Student: I want the resistance between a PtSi tip and an ITO film. The tip touches the film in a disc of radius a. Why isn't it simply ρ/(2a)?

Lecturer: That value belongs to two equal half-spaces in series. Here the model is different. The film is a half-space of resistivity ρ, the tip is an equipotential conductor, and no current crosses the film surface outside the disc. V is the voltage between the tip and the distant film, taken in magnitude, and I is the current. The claim has two limits, with l the mean free path in the film and kF its Fermi wave number:

a ≫ l: R = ρ/(4a)
a ≪ l: R = 4ρl/(3πa²) = (h/2e²)·4/(kF a)²

Student: And the load F?

Lecturer: It enters through Hertz's law, a = (3F Rt/4E*)^(1/3), for a smooth sphere of radius Rt pressed elastically, without friction or adhesion, on a flat half-space, with a ≪ Rt. E* is the reduced modulus, 1/E* = (1−ν₁²)/E₁ + (1−ν₂²)/E₂, with E₁, E₂ the Young's moduli and ν₁, ν₂ the Poisson ratios of the two bodies. Both routes take this law as given.

ROUTE 1: SHELLS AND PARTICLE FLUX

Student: Start with a ≫ l. The current crowds at the edge of the disc. How can you add up resistances?

Lecturer: By slicing along suitable surfaces. With r the distance from the axis and z the depth, set

r = √[(a²+s²)(1−u²)], z = su, with s ≥ 0 and 0 ≤ u ≤ 1.

Surfaces of constant s are half-spheroids. The disc is s = 0, and large s approaches a distant hemisphere. The coordinates are orthogonal, with scale factors

h_s = √[(s²+a²u²)/(s²+a²)], h_u = √[(s²+a²u²)/(1−u²)], h_θ = r.

Student: Why should those surfaces be equipotentials?

Lecturer: Try a potential φ(s). The current through a patch du dθ is −(1/ρ)(dφ/ds)(h_u h_θ/h_s) du dθ, and the geometric factor is h_u h_θ/h_s = a²+s². It doesn't contain u. So if (a²+s²)dφ/ds is constant, every tube conserves its current. The free surface outside the disc is u = 0, and no current crosses it because φ has no u-dependence. All conditions are met, and the solution is unique.

Integrating over u from 0 to 1 and θ from 0 to 2π gives I = −(2π/ρ)(a²+s²)dφ/ds. Therefore

R = (ρ/2π) ∫₀^∞ ds/(a²+s²) = (ρ/2π)·π/(2a) = ρ/(4a).

Student: Now let a ≪ l. Without scattering near the disc I would expect no resistance.

Lecturer: The disc still passes a finite flux. Take a degenerate film with an isotropic parabolic band, small bias and low temperature compared with the Fermi energy. Let the disc be transparent: each film state arriving at it passes into the tip, and each film state leaving it is fed by the tip. Choose the polarity that sends electrons into the film. Outgoing states are then filled up to the tip's electrochemical potential, incoming ones up to the film's, which is lower by eV.

With g the density of states per volume and energy, both spins included, and vF the Fermi speed, the net particle flux per area is

g eV vF ∫₀^(π/2) cosθ (sinθ/2) dθ = g eV vF/4.

Multiplying by e and πa² gives 1/R = e² g vF πa²/4.

Student: There is no ρ in that. You are going to put l in by hand.

Lecturer: I put in the product ρl, in which l cancels. The Einstein relation for a degenerate conductor is 1/ρ = e² g D, and isotropic scattering gives D = vF l/3. So e² g vF = 3/(ρl), and

R = 4ρl/(3πa²).

For the other form, g = m*kF/(π²ħ²) and vF = ħkF/m*, with m* the effective mass. Then g vF = kF²/(π²ħ), and 1/R = e²kF²a²/(4πħ) = (2e²/h)(kF a)²/4. Its inverse is the quantum form.

Student: Shouldn't you halve it, since the film is one side?

Lecturer: No. The flux already describes the whole transfer between the two reservoirs. It is not a sum of two spreading resistances.

Inserting Hertz's radius gives

a ≫ l: R = (ρ/4)(4E*/3Rt)^(1/3) F^(−1/3)
a ≪ l: R = (4ρl/3π)(4E*/3Rt)^(2/3) F^(−2/3).

ROUTE 2: SURFACE SOURCES AND MODES

Student: Convince me again, without spheroids.

Lecturer: Specify the current density entering the film through the disc:

J(r) = I/[2πa√(a²−r²)].

Student: That diverges at the edge.

Lecturer: Its integral is finite: ∫₀^a J 2πr dr = I. A surface element dA injecting J dA into the half-space produces the potential ρJ dA/(2πd) at distance d, and no current through the rest of the surface. We must show that the sum is the same everywhere on the disc.

Pick any point P on the disc and use polar coordinates about P. The area element is t dt dθ, and the factor t cancels the distance in the denominator. Join opposite rays into full chords, so that θ runs over π. On a chord of half-length c, with x measured from its midpoint, a²−r² = c²−x². Hence

∫ J dx = [I/(2πa)] ∫₋c^c dx/√(c²−x²) = [I/(2πa)]·π = I/(2a).

Each chord gives the same value, whatever its c. The potential at P is (ρ/2π)·π·I/(2a) = ρI/(4a). It doesn't depend on P, so the disc is an equipotential and R = ρ/(4a).

Student: And the ballistic limit without counting velocities?

Lecturer: Count transverse modes. For kF a ≫ 1, the number per spin is the disc area times the area of allowed transverse wave vectors, divided by (2π)²:

N = πa²·πkF²/(2π)² = (kF a)²/4.

With unit transmission, Landauer's formula gives 1/R = (2e²/h)N at small bias and low temperature, the 2 being for spin. So R = (h/2e²)·4/(kF a)².

To bring in ρ, use Drude's formula ρ = m*/(ne²τ), with n the electron density, τ the relaxation time and l = vFτ. Since m*vF = ħkF and n = kF³/(3π²),

ρl = ħkF/(ne²) = 3π²ħ/(e²kF²).

The mode result equals 4πħ/(e²kF²a²), which is 4ρl/(3πa²).

The force exponents follow by scaling. By Hertz's law, an eightfold load doubles a. That halves ρ/(4a) and quarters 4ρl/(3πa²), so the exponents are −1/3 and −2/3.

THE CROSSOVER

Student: Where does one law hand over to the other?

Lecturer: Equating the two expressions gives the crossing radius and load

a_c = 16l/(3π), F_c = 4E*a_c³/(3Rt).

Take a model film with assumed n = 5 × 10²⁰ cm⁻³ and l = 10 nm, and a contact with assumed Rt = 500 nm and E* = 10¹¹ N/m². Then ρ = 2.02 × 10⁻⁶ Ω m, a_c = 17.0 nm and F_c = 1.30 × 10⁻⁶ N.

Student: So the resistance there is ρ/(4a_c), or 29.7 Ω?

Lecturer: That is where the two asymptotes cross. Neither a ≫ l nor a ≪ l holds at that point, so we have not derived the resistance there.

Equating the two expressions picks out the crossing of two straight lines when both asymptotes are plotted logarithmically against the load F, here with n = 5 × 10²⁰ cm⁻³, l = 10 nm, Rt = 500 nm and E* = 10¹¹ N/m² held fixed. The ballistic line falls more steeply, so it lies above the diffusive one for loads below F_c and beneath it for loads above.

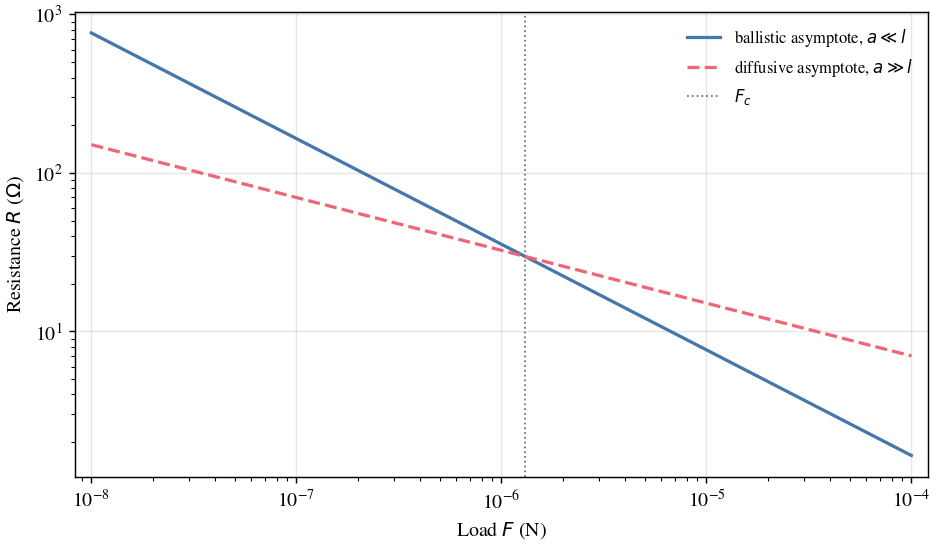

At a load of 10⁻⁸ N the model has a = 3.35 nm, kF a = 8.22 and a/l = 0.335. The ballistic expression gives 764 Ω and the diffusive one 151 Ω. These are values of the asymptotes too. The ballistic expression is the larger one because a lies below a_c.

WHAT EACH ROUTE ASSUMES

Student: Which assumptions belong to which route?

Lecturer: Both share the half-space film, the equipotential tip, the transparent disc and Hertz's law. Both use Ohm's law with uniform ρ for a ≫ l. For a ≪ l both use a degenerate isotropic parabolic band, small bias, and reservoirs that fill the states on each side.

Route 1 adds, for the diffusive limit, orthogonal spheroidal coordinates and current conservation in each tube. For the ballistic limit it adds classical trajectories through the disc, the Einstein relation and isotropic scattering.

Route 2 adds, for the diffusive limit, superposition of point sources and the stated J(r), which the chord argument justifies. For the ballistic limit it adds kF a ≫ 1 for the mode count, Landauer's formula with unit transmission, and Drude's formula with a single relaxation time.